# Optimum write pulse when the reference layer can follow the free layer

A magnetic tunnel junction starts in its antiparallel state. A current pulse is applied with electrons flowing from the reference layer to the free layer. In the model used here, the torque on the free layer favours the parallel state, and the torque of the same current on the reference layer favours the antiparallel state. The free layer therefore flips first. Once the layers are parallel, the reference layer is the one being pushed.

Label the states by what has flipped:

- **State 0:** neither layer has flipped.
- **State 1:** the free layer has flipped and the reference layer has not. This is the wanted state.
- **State 2:** both layers have flipped. The junction is antiparallel again, and the write has failed.

**Premises.** During the pulse, the step 0 → 1 has constant rate $k_F$ and the step 1 → 2 has constant rate $k_R$, with $0<k_R<k_F$. Each step is memoryless. All other flips are ignored, so state 2 is final. No flips occur after the pulse, so the probabilities at its end are the probabilities of the write.

Write $r=k_R/k_F$, and measure the pulse width $t$ by the pure number $\tau=k_Ft$. Cover each solution until you have committed to a prediction.

## Problem 1: How likely is the wanted state?

Find the probabilities $p_0$, $p_1$ and $p_2$ at the end of a pulse of width $t$.

**Predict first.** Does $p_1$ keep rising as the pulse gets longer, or does it turn over?

### Solution

State 0 is left at rate $k_F$, so
$$p_0=e^{-k_Ft}.$$

To be in state 1 at time $t$, the free layer must flip at some earlier time $s$, and the reference layer must then survive for the remaining time $t-s$. The flip time has probability density $k_Fe^{-k_Fs}$, and the survival probability is $e^{-k_R(t-s)}$. Summing over all flip times gives
$$p_1=\int_0^t k_Fe^{-k_Fs}\,e^{-k_R(t-s)}\,ds=\frac{k_F}{k_F-k_R}\left(e^{-k_Rt}-e^{-k_Ft}\right).$$

In the scaled variables this reads
$$p_1(\tau)=\frac{e^{-r\tau}-e^{-\tau}}{1-r}.$$

The three probabilities add to one, so $p_2=1-p_0-p_1$.

Now check your prediction. At $\tau=0$ the two exponentials cancel and $p_1=0$. For $\tau\to\infty$ both vanish and again $p_1\to0$. Between these ends $p_1$ is positive, so it must turn over.

## Problem 2: When should the pulse stop?

Find the pulse width that makes $p_1$ largest, and show that there is one such width.

**Predict first.** At the best moment to stop, what must be true of the probability flowing into state 1 and the probability flowing out of it?

### Solution

The two flows must balance. The rate equation for state 1 is
$$\frac{dp_1}{dt}=k_Fp_0-k_Rp_1,$$
so at a stationary point
$$p_0=r\,p_1.$$

Keep this relation at hand, because it shortens the next problem. To locate the point, differentiate the scaled result:
$$\frac{dp_1}{d\tau}=\frac{re^{-r\tau}}{1-r}\left[\frac{e^{-(1-r)\tau}}{r}-1\right].$$

The factor in front is positive. The bracket falls steadily with $\tau$, from $1/r-1>0$ at the start towards $-1$. It therefore crosses zero once, from positive to negative, and the crossing is the global maximum. Setting the bracket to zero gives $e^{-(1-r)\tau}=r$, hence
$$\tau^*=\frac{\ln(1/r)}{1-r},\qquad t^*=\frac{\ln(k_F/k_R)}{k_F-k_R}.$$

## Problem 3: What is the least error?

Define the write error as $E=1-p_1$. Find its minimum over all pulse widths, and decide how that minimum depends on $r$.

**Predict first.** Can a well-chosen pulse bring the error to zero for some $r$ between 0 and 1?

### Solution

At the optimum, the probability that the free layer has not flipped is
$$p_0^*=e^{-\tau^*}=r^{1/(1-r)}.$$

The balance relation from Problem 2 then gives the success probability without further calculation:
$$p_1^*=\frac{p_0^*}{r}=r^{1/(1-r)-1}=r^{r/(1-r)}.$$

The least error is therefore
$$E_{\min}=1-r^{r/(1-r)}.$$

For $0<r<1$, the base is below one and the exponent is positive, so $p_1^*<1$ and the error stays above zero. Pulse timing alone cannot remove it.

For the dependence on $r$, take the logarithm of $p_1^*$ and differentiate:
$$\frac{d}{dr}\,\frac{r\ln r}{1-r}=\frac{\ln r+1-r}{(1-r)^2}.$$

Since $\ln r<r-1$ for $0<r<1$, this derivative is negative. A larger $r$ lowers the best success probability and raises $E_{\min}$.

## Problem 4: Which failure dominates when $r$ is small?

Find the leading form of $E_{\min}$ for $r\to0$. Then split it into missed writes, $p_0^*$, and overdriven writes, $p_2^*$.

**Predict first.** Are the two kinds of failure equally likely at the optimum?

### Solution

Let $L=\ln(1/r)$ and $x=rL/(1-r)$. Then $r^{r/(1-r)}=e^{-x}$, and
$$E_{\min}=1-e^{-x}=\int_0^x e^{-y}\,dy.$$

For $y>0$ the integrand lies between $1-y$ and $1$, so
$$x-\frac{x^2}{2}<E_{\min}<x.$$

As $r\to0$, both $x\to0$ and $x/(rL)\to1$. The two bounds then force
$$E_{\min}\simeq r\ln\frac1r,$$
where $\simeq$ means that the ratio of the two sides tends to one.

Now split the error. The missed part is $p_0^*=r\,p_1^*\simeq r$, because $p_1^*\to1$. The overdriven part is the remainder, $p_2^*=E_{\min}-p_0^*$. Dividing the bounds by $r$ shows that $E_{\min}/r-L\to0$, since $rL$ and $rL^2$ both vanish in this limit. Hence
$$p_2^*\simeq r\left(\ln\frac1r-1\right).$$

The failures are not equally likely. The ratio $p_2^*/p_0^*$ grows as $\ln(1/r)-1$, so for sufficiently small $r$ most failures at the optimum are overdriven writes.

The optimum balances flows, not failure probabilities. Lengthening the pulse slightly removes as much missed probability as it adds overdriven probability.

## Problem 5: Is it safer to err short or long?

Let the pulse miss its optimum by $\delta=\tau-\tau^*$. Find the extra error for small $r$ at fixed $\delta$.

**Predict first.** Which costs more, a pulse that is too short by some amount or one that is too long by the same amount?

### Solution

Insert $\tau=\tau^*+\delta$ into $p_1(\tau)$. With $e^{-r\tau^*}=p_1^*$ and $e^{-\tau^*}=r\,p_1^*$,
$$p_1=p_1^*\,\frac{e^{-r\delta}-re^{-\delta}}{1-r}.$$

The extra error is $p_1^*-p_1$:
$$E-E_{\min}=p_1^*\,\frac{1-r-e^{-r\delta}+re^{-\delta}}{1-r}.$$

Expand $e^{-r\delta}=1-r\delta+O(r^2)$ and use $p_1^*\to1$. To leading order in $r$,
$$E-E_{\min}\simeq r\,g(\delta),\qquad g(\delta)=e^{-\delta}-1+\delta,\qquad \delta\neq0.$$

To compare the two sides, take $\delta>0$:
$$g(-\delta)-g(\delta)=2(\sinh\delta-\delta)>0.$$

The short pulse costs more at this order. Its penalty contains a growing exponential, from free layers that have not yet flipped. The penalty of a long pulse approaches linear growth, from reference layers that flip at the slow rate $k_R$.

## Problem 6: A weakly coupled reference layer

A model junction has a reference layer weakly coupled to its pinning layer, with $r=$ 10⁻⁴. Take an assumed free-layer rate $k_F$ of 1 per nanosecond.

1. Find the best pulse width and the least error.
2. Compare pulses that are 3 ns too short and 3 ns too long.
3. A designer considers missed writes alone and picks the pulse that reduces them to 10⁻⁶. What is the total error?
4. By what factor does the least error fall if $k_R$ is made ten times smaller at the same $k_F$, with the pulse optimised again?

**Predict first.** Will the designer's pulse in part 3 give a total error below or above the optimum?

### Solution

**Part 1.** The reference-layer rate is $k_R=rk_F=$ 1.00 × 10⁵ per second. The formula of Problem 2 gives $t^*=$ 9.21 ns. The least error is
$$E_{\min}=1-r^{r/(1-r)},$$
which evaluates to 9.207 × 10⁻⁴. The leading form $r\ln(1/r)$ gives 9.210 × 10⁻⁴, which is higher by 0.036 percent.

Overdriven writes are 8.22 times as likely as missed writes at this optimum. The estimate $\ln(1/r)-1$ from Problem 4 gives 8.21.

**Parts 2 and 3.** The designer's pulse satisfies $e^{-k_Ft}=$ 10⁻⁶, so its width is 13.8 ns. The full expressions of Problem 1 give:

| Pulse | Width (ns) | Missed, $p_0$ | Overdriven, $p_2$ | Total error |
|---|---|---|---|---|
| Too short | 6.21 | 0.00201 | 5.21 × 10⁻⁴ | 0.00253 |
| Optimum | 9.21 | 9.99 × 10⁻⁵ | 8.21 × 10⁻⁴ | 9.21 × 10⁻⁴ |
| Too long | 12.2 | 4.97 × 10⁻⁶ | 0.00112 | 0.00113 |
| Designer's choice | 13.8 | 1.00 × 10⁻⁶ | 0.00128 | 0.00128 |

The short pulse has a larger total error than the long one, as Problem 5 predicts. The designer's pulse suppresses missed writes, but its total error is 1.39 times the minimum. The added time has given the reference layer more opportunity to follow.

The total error first falls steeply with the missed writes, then rises slowly with the overdriven ones, and its minimum lies at a longer pulse than the crossing of these two parts. The curves show the error and both parts against pulse width, with $r=$ 10⁻⁴ and $k_F=$ 1 per nanosecond held fixed.

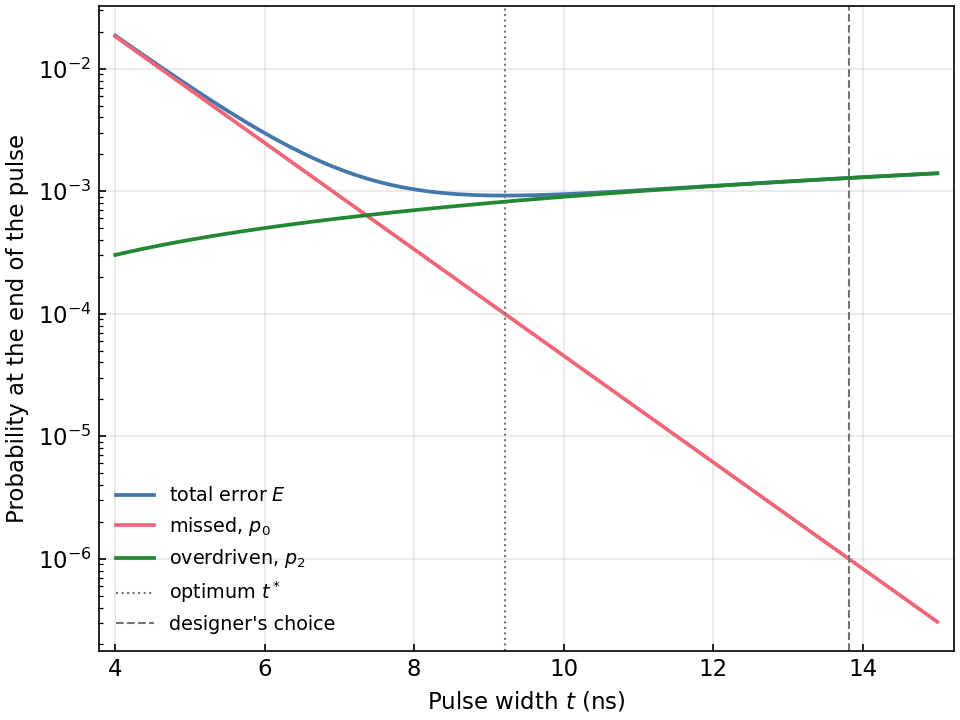

**Part 4.** Replacing $r$ by $r/10$ lowers the least error to 1.15 × 10⁻⁴, a reduction by a factor of 8.00. The factor is below ten because the best pulse also lengthens, from 9.21 ns to 11.5 ns, and exposes the reference layer for longer.

The times in this problem rest on the assumed $k_F$. The errors at the optimum depend on $r$ alone. For $r=$ 10⁻⁴, the least write error in this model is 9.21 × 10⁻⁴, reached by stopping the pulse at $k_Ft^*=$ 9.21.